# Why do direct RPA and direct ring coupled-cluster doubles give the same correlation energy?

I have real spin orbitals, occupied $i,j$ and virtual $a,b$, which form $n$ particle–hole pairs. With Coulomb integrals in chemists' notation, the direct RPA matrices are

$$A=D+V,\qquad B=V,\qquad D_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab},\qquad V_{ia,jb}=(ia|jb).$$

In RPA I solve

$$\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\begin{pmatrix}X\\Y\end{pmatrix}\Omega ,\tag{1}$$

where the diagonal matrix $\Omega$ holds the $n$ positive frequencies, and I take $E_c=\tfrac12\operatorname{Tr}(\Omega-A)$. In direct ring coupled-cluster doubles I solve the Riccati equation

$$R(T)\equiv B+AT+TA+TBT=0\tag{2}$$

and take $E_c=\tfrac12\operatorname{Tr}(BT)$.

Why should a linear eigenproblem and a quadratic amplitude equation give the same energy? For minimal-basis H₂, equation (2) becomes a scalar quadratic with two roots. Which one is meant, and why?

---

## Answer

Take $n$ finite and every gap $\varepsilon_a-\varepsilon_i$ positive. The real symmetric matrix $V$ is positive semidefinite, because $c^{\mathsf T}Vc$ is the Coulomb integral of a real charge distribution with itself. Hence

$$M\equiv A-B=D>0,\qquad P\equiv A+B=D+V+V>0,\tag{3}$$

where $>0$ means positive definite.

**Claim.** Under (3), $X$ is invertible and $T=YX^{-1}$ is symmetric and solves (2). It is the unique real symmetric solution with $\|T\|<1$, meaning that all its eigenvalues lie strictly between $-1$ and $1$. It gives

$$E_c=\tfrac12\operatorname{Tr}(BT)=\tfrac12\operatorname{Tr}(\Omega-A).\tag{4}$$

### Derivation 1: an invariant subspace of the RPA matrix

**Spectrum.** Write the matrix in (1) as $\eta L$, with

$$L=\begin{pmatrix}A&B\\B&A\end{pmatrix},\qquad \eta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

For a vector $v$ with upper half $x$ and lower half $y$,

$$v^{\mathsf T}Lv=\tfrac12(x+y)^{\mathsf T}P(x+y)+\tfrac12(x-y)^{\mathsf T}M(x-y),$$

so $L>0$. Then $\eta L$ is similar to the symmetric matrix $L^{1/2}\eta L^{1/2}$ and is diagonalisable with real eigenvalues. By Sylvester's law of inertia, $n$ of them are positive and $n$ negative. Interchanging $x$ and $y$ turns an eigenvector of frequency $\omega$ into one of frequency $-\omega$.

**Orthogonality.** An eigenvector obeys $Lv=\omega\eta v$. Since $L$ is symmetric and positive definite,

$$(\omega-\omega')\,v'^{\mathsf T}\eta v=0,\qquad \omega\,v^{\mathsf T}\eta v=v^{\mathsf T}Lv>0.\tag{5}$$

Thus $v^{\mathsf T}\eta v$ has the sign of the frequency. The positive-frequency eigenvectors can be made orthonormal in the metric $\eta$, using Gram–Schmidt within degenerate levels, and they are $\eta$-orthogonal to their interchanged partners:

$$X^{\mathsf T}X-Y^{\mathsf T}Y=1,\qquad X^{\mathsf T}Y-Y^{\mathsf T}X=0.\tag{6}$$

The first relation gives $X^{\mathsf T}X=1+Y^{\mathsf T}Y>0$, so $X$ is invertible. The matrix $T=YX^{-1}$ therefore exists, and it is unchanged when the columns are rescaled or recombined. Multiplying both relations by $(X^{-1})^{\mathsf T}$ on the left and $X^{-1}$ on the right gives

$$1-T^{\mathsf T}T=(XX^{\mathsf T})^{-1}>0,\qquad T=T^{\mathsf T}.$$

So $T$ is symmetric and $\|T\|<1$.

**Riccati equation and energy.** Multiply the two block rows of (1) by $X^{-1}$ on the right:

$$A+BT=X\Omega X^{-1},\qquad -B-AT=T\,X\Omega X^{-1}.\tag{7}$$

Inserting the first equation into the second gives $-B-AT=T(A+BT)$, which is (2). The trace of the first is $\operatorname{Tr}A+\operatorname{Tr}(BT)=\operatorname{Tr}\Omega$, which is (4).

**Uniqueness.** Any real symmetric solution $T'$ of (2) satisfies

$$\eta L\begin{pmatrix}1\\T'\end{pmatrix}=\begin{pmatrix}1\\T'\end{pmatrix}(A+BT').$$

These $n$ columns span an invariant subspace, which has a basis of eigenvectors because $\eta L$ is diagonalisable. On this subspace the metric is $1-T'^2$. If $\|T'\|<1$, the metric is positive, and by (5) all $n$ frequencies are positive. The subspace is then the one spanned by the eigenvectors in (1), so $T'=T$.

### Derivation 2: the ground state of coupled bosons

Assign one boson to each pair $\mu=ia$, with $[b_\mu,b_\nu^\dagger]=\delta_{\mu\nu}$, $[b_\mu,b_\nu]=0$ and vacuum $|0\rangle$. Let a dot denote a sum over the pair index, and define

$$H=b^\dagger\!\cdot Ab+\tfrac12\left(b^\dagger\!\cdot Bb^\dagger+b\cdot Bb\right).\tag{8}$$

The two sides of (4) will be two evaluations of its ground-state energy.

**Normal modes.** With $q=(b+b^\dagger)/\sqrt2$ and $\partial_q=(b-b^\dagger)/\sqrt2$,

$$H=-\tfrac12\,\partial_q\cdot M\partial_q+\tfrac12\,q\cdot Pq-\tfrac12\operatorname{Tr}A.$$

The substitution $q=M^{1/2}z$ produces oscillators of unit mass with force matrix $C=M^{1/2}PM^{1/2}>0$. Their frequencies $\omega_m$ are the eigenvalues of $C^{1/2}$. The ground state is nondegenerate, with

$$E_0=\tfrac12\sum_m\omega_m-\tfrac12\operatorname{Tr}A,\qquad \psi\propto e^{-q\cdot Gq/2},\qquad G=M^{-1/2}C^{1/2}M^{-1/2}>0.$$

To identify the frequencies, take $O^\dagger=x\cdot b^\dagger-y\cdot b$ and compute

$$[H,O^\dagger]=(Ax+By)\cdot b^\dagger+(Bx+Ay)\cdot b.$$

The condition $[H,O^\dagger]=\omega O^\dagger$ is thus the eigenproblem (1) for one column. The raising and lowering operators of the normal modes supply $2n$ independent solutions, with frequencies $\pm\omega_m$. The $\omega_m$ are therefore the entries of $\Omega$, and

$$E_0=\tfrac12\operatorname{Tr}(\Omega-A).\tag{9}$$

**The ground state has coupled-cluster form.** The Gaussian obeys $(\partial_q+Gq)\psi=0$, or $[(1+G)b-(1-G)b^\dagger]\psi=0$. This reads

$$b\,\psi=Tb^\dagger\psi,\qquad T\equiv(1+G)^{-1}(1-G),\tag{10}$$

which defines $T$ in this derivation. Since $G$ is symmetric and positive definite, $T$ is symmetric and $\|T\|<1$.

Equation (10) sets the one-boson component of $\psi$ to zero and fixes the $(N+1)$-boson component from the $(N-1)$-boson component. It therefore determines $\psi$ up to a factor. For $S=\tfrac12 b^\dagger\!\cdot Tb^\dagger$ we have $e^{-S}be^{S}=b+Tb^\dagger$, so $e^S|0\rangle$ satisfies (10), and $\psi\propto e^S|0\rangle$.

**Amplitude equation.** Replace $b$ by $b+Tb^\dagger$ in (8) and act on the vacuum. The $A$ term gives $\tfrac12 b^\dagger\!\cdot(AT+TA)b^\dagger$, and the pair-creation term is unchanged. The pair-annihilation term gives $\tfrac12 b^\dagger\!\cdot TBTb^\dagger$ plus the contraction $\tfrac12\operatorname{Tr}(BT)$. Together,

$$e^{-S}He^{S}|0\rangle=\left[\tfrac12\operatorname{Tr}(BT)+\tfrac12\,b^\dagger\!\cdot R(T)\,b^\dagger\right]|0\rangle.\tag{11}$$

The Schrödinger equation requires this to equal $E_0|0\rangle$. Because $R(T)$ is symmetric, the two-boson component gives $R(T)=0$, which is (2). The vacuum component gives $E_0=\tfrac12\operatorname{Tr}(BT)$, which together with (9) is (4).

**Identification with $YX^{-1}$.** Each lowering operator $O=x\cdot b-y\cdot b^\dagger$ annihilates $\psi$, so (10) gives $(Tx-y)\cdot b^\dagger\psi=0$. For a real vector $c$,

$$\|c\cdot b^\dagger\psi\|^2=\|c\cdot b\,\psi\|^2+|c|^2\|\psi\|^2,$$

which vanishes just for $c=0$. Hence $y=Tx$ for every mode, that is, $Y=TX$. If $Xc=0$, then $Yc=0$ too, and the independence of the eigenvectors forces $c=0$. So $X$ is invertible and $T=YX^{-1}$.

**Uniqueness.** By (11), any real symmetric solution $T'$ with $\|T'\|<1$ yields an eigenstate of $H$. It is a normalisable Gaussian with $G'=(1-T')(1+T')^{-1}>0$. Two positive Gaussians cannot be orthogonal, so this state has energy $E_0$. The ground state is nondegenerate, so $T'=T$.

### Minimal-basis H₂

Let $g$ be the occupied bonding orbital and $u$ the empty antibonding orbital, with $\Delta=\varepsilon_u-\varepsilon_g>0$ and $\kappa=(gu|gu)>0$. On the two spin-conserving pairs all four elements of $V$ equal $\kappa$, and on the two spin-flip pairs $V$ vanishes. The three triplet combinations have $B=0$ and $\Omega=A=\Delta$, so their amplitudes and their contributions to $E_c$ vanish.

The singlet has $A=\Delta+2\kappa$ and $B=2\kappa$, and (2) becomes

$$Bt^2+2At+B=0,\qquad t_\pm=\frac{-A\pm\Omega}{B},\qquad \Omega=\sqrt{\Delta(\Delta+4\kappa)}.$$

The roots are distinct and $t_+t_-=1$, so $|t_+|<1<|t_-|$.

Derivation 1 gives $t=Y/X=(\Omega-A)/B=t_+$ from the first row of (1). Derivation 2 gives $G=\Omega/\Delta$ and $t=(\Delta-\Omega)/(\Delta+\Omega)$, which also equals $t_+$. The energy is

$$E_c=\kappa t_+=\tfrac12\left[\sqrt{\Delta(\Delta+4\kappa)}-\Delta-2\kappa\right].$$

The other root, $t_-=X/Y$, belongs to the negative-frequency eigenvector. Its energy $-\tfrac12(\Omega+A)$ tends to $-\Delta$ as $\kappa\to0$, whereas $E_c$ tends to zero. It gives no normalisable boson state, because

$$\big\|e^{t\,b^{\dagger2}/2}|0\rangle\big\|^2=\sum_{\ell=0}^\infty\binom{2\ell}{\ell}\left(\frac{t}{2}\right)^{2\ell}$$

converges to $(1-t^2)^{-1/2}$ for $|t|<1$ and diverges for $|t|>1$.

Normalisability thus selects the same root at every coupling, as the plot of $|t_\pm|$ against their only parameter $\kappa/\Delta$ shows; the vertical line marks the model evaluated below. Because $t_+t_-=1$, the two branches are mirror images about $|t|=1$ on the logarithmic scale, and at strong coupling they approach this boundary without crossing it. As $\kappa\to0$, the selected root $t_+$ vanishes with the interaction, while $t_-$ diverges.

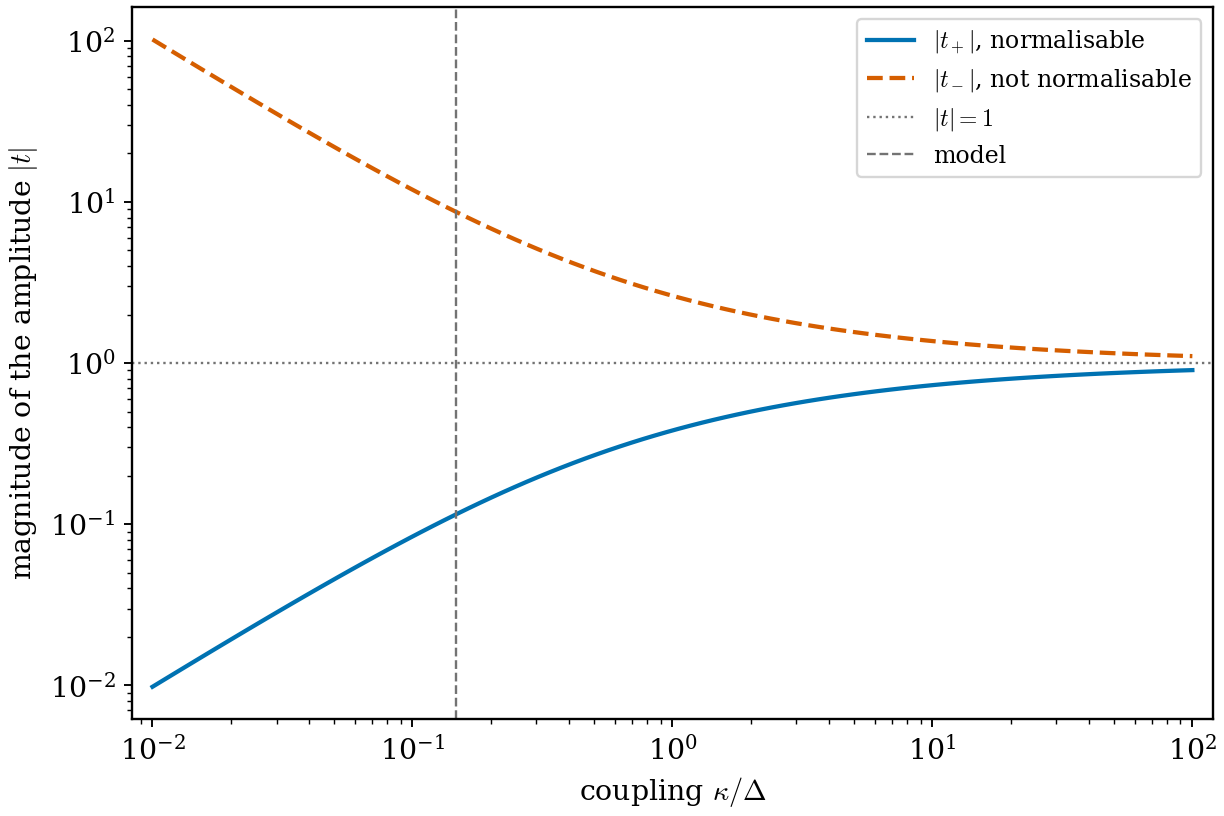

For a model with the assumed parameters $\Delta$ = 34 eV and $\kappa$ = 5 eV, the frequency is $\Omega$ = 42.85 eV and $\tfrac12(\Omega-A)$ = −0.576 eV. The two roots of this model give:

| Root | $t$ | $A+Bt$ (eV) | $\tfrac12Bt$ (eV) |
|---|---|---|---|
| $t_+$ | −0.115 | 42.85 | −0.576 |
| $t_-$ | −8.68 | −42.85 | −43.4 |

### What each route assumes

**Both routes** assume finite real symmetric matrices with $A\pm B>0$, and neither expands in the interaction. The direct form of $A$ and $B$ served to derive this positivity from positive gaps. The trace identity (4) therefore holds for any real symmetric pair with $A\pm B>0$.

**Derivation 1** uses linear algebra, with no Hamiltonian or wave function. Its step (7) needs just an invertible $X$. Any $n$ independent eigenvectors with an invertible upper block thus give a solution of (2), with $\operatorname{Tr}(BT)$ equal to the sum of the chosen frequencies minus $\operatorname{Tr}A$. Positivity makes the frequencies real and, through the metric $\eta$, makes the positive-frequency $X$ invertible. The sign of the metric selects the root.

**Derivation 2** needs positivity from the start, so that (8) has a normalisable ground state, and normalisability selects the root. It also takes Bose commutation rules as the definition of an auxiliary system, so $E_c$ is the ground-state energy of (8), and no such statement follows for the electronic Hamiltonian. In H₂ the singlet amplitude gives each spin-conserving pair a diagonal element $T_{ia,ia}=t_+/2$. This multiplies $(b_{ia}^\dagger)^2$, whereas the corresponding electron operator $(c_a^\dagger c_i)^2$ vanishes by the Pauli principle. The amplitudes in (2) are symmetric under the interchange of whole pairs, $ia\leftrightarrow jb$, and are not required to be antisymmetric under $i\leftrightarrow j$ or $a\leftrightarrow b$.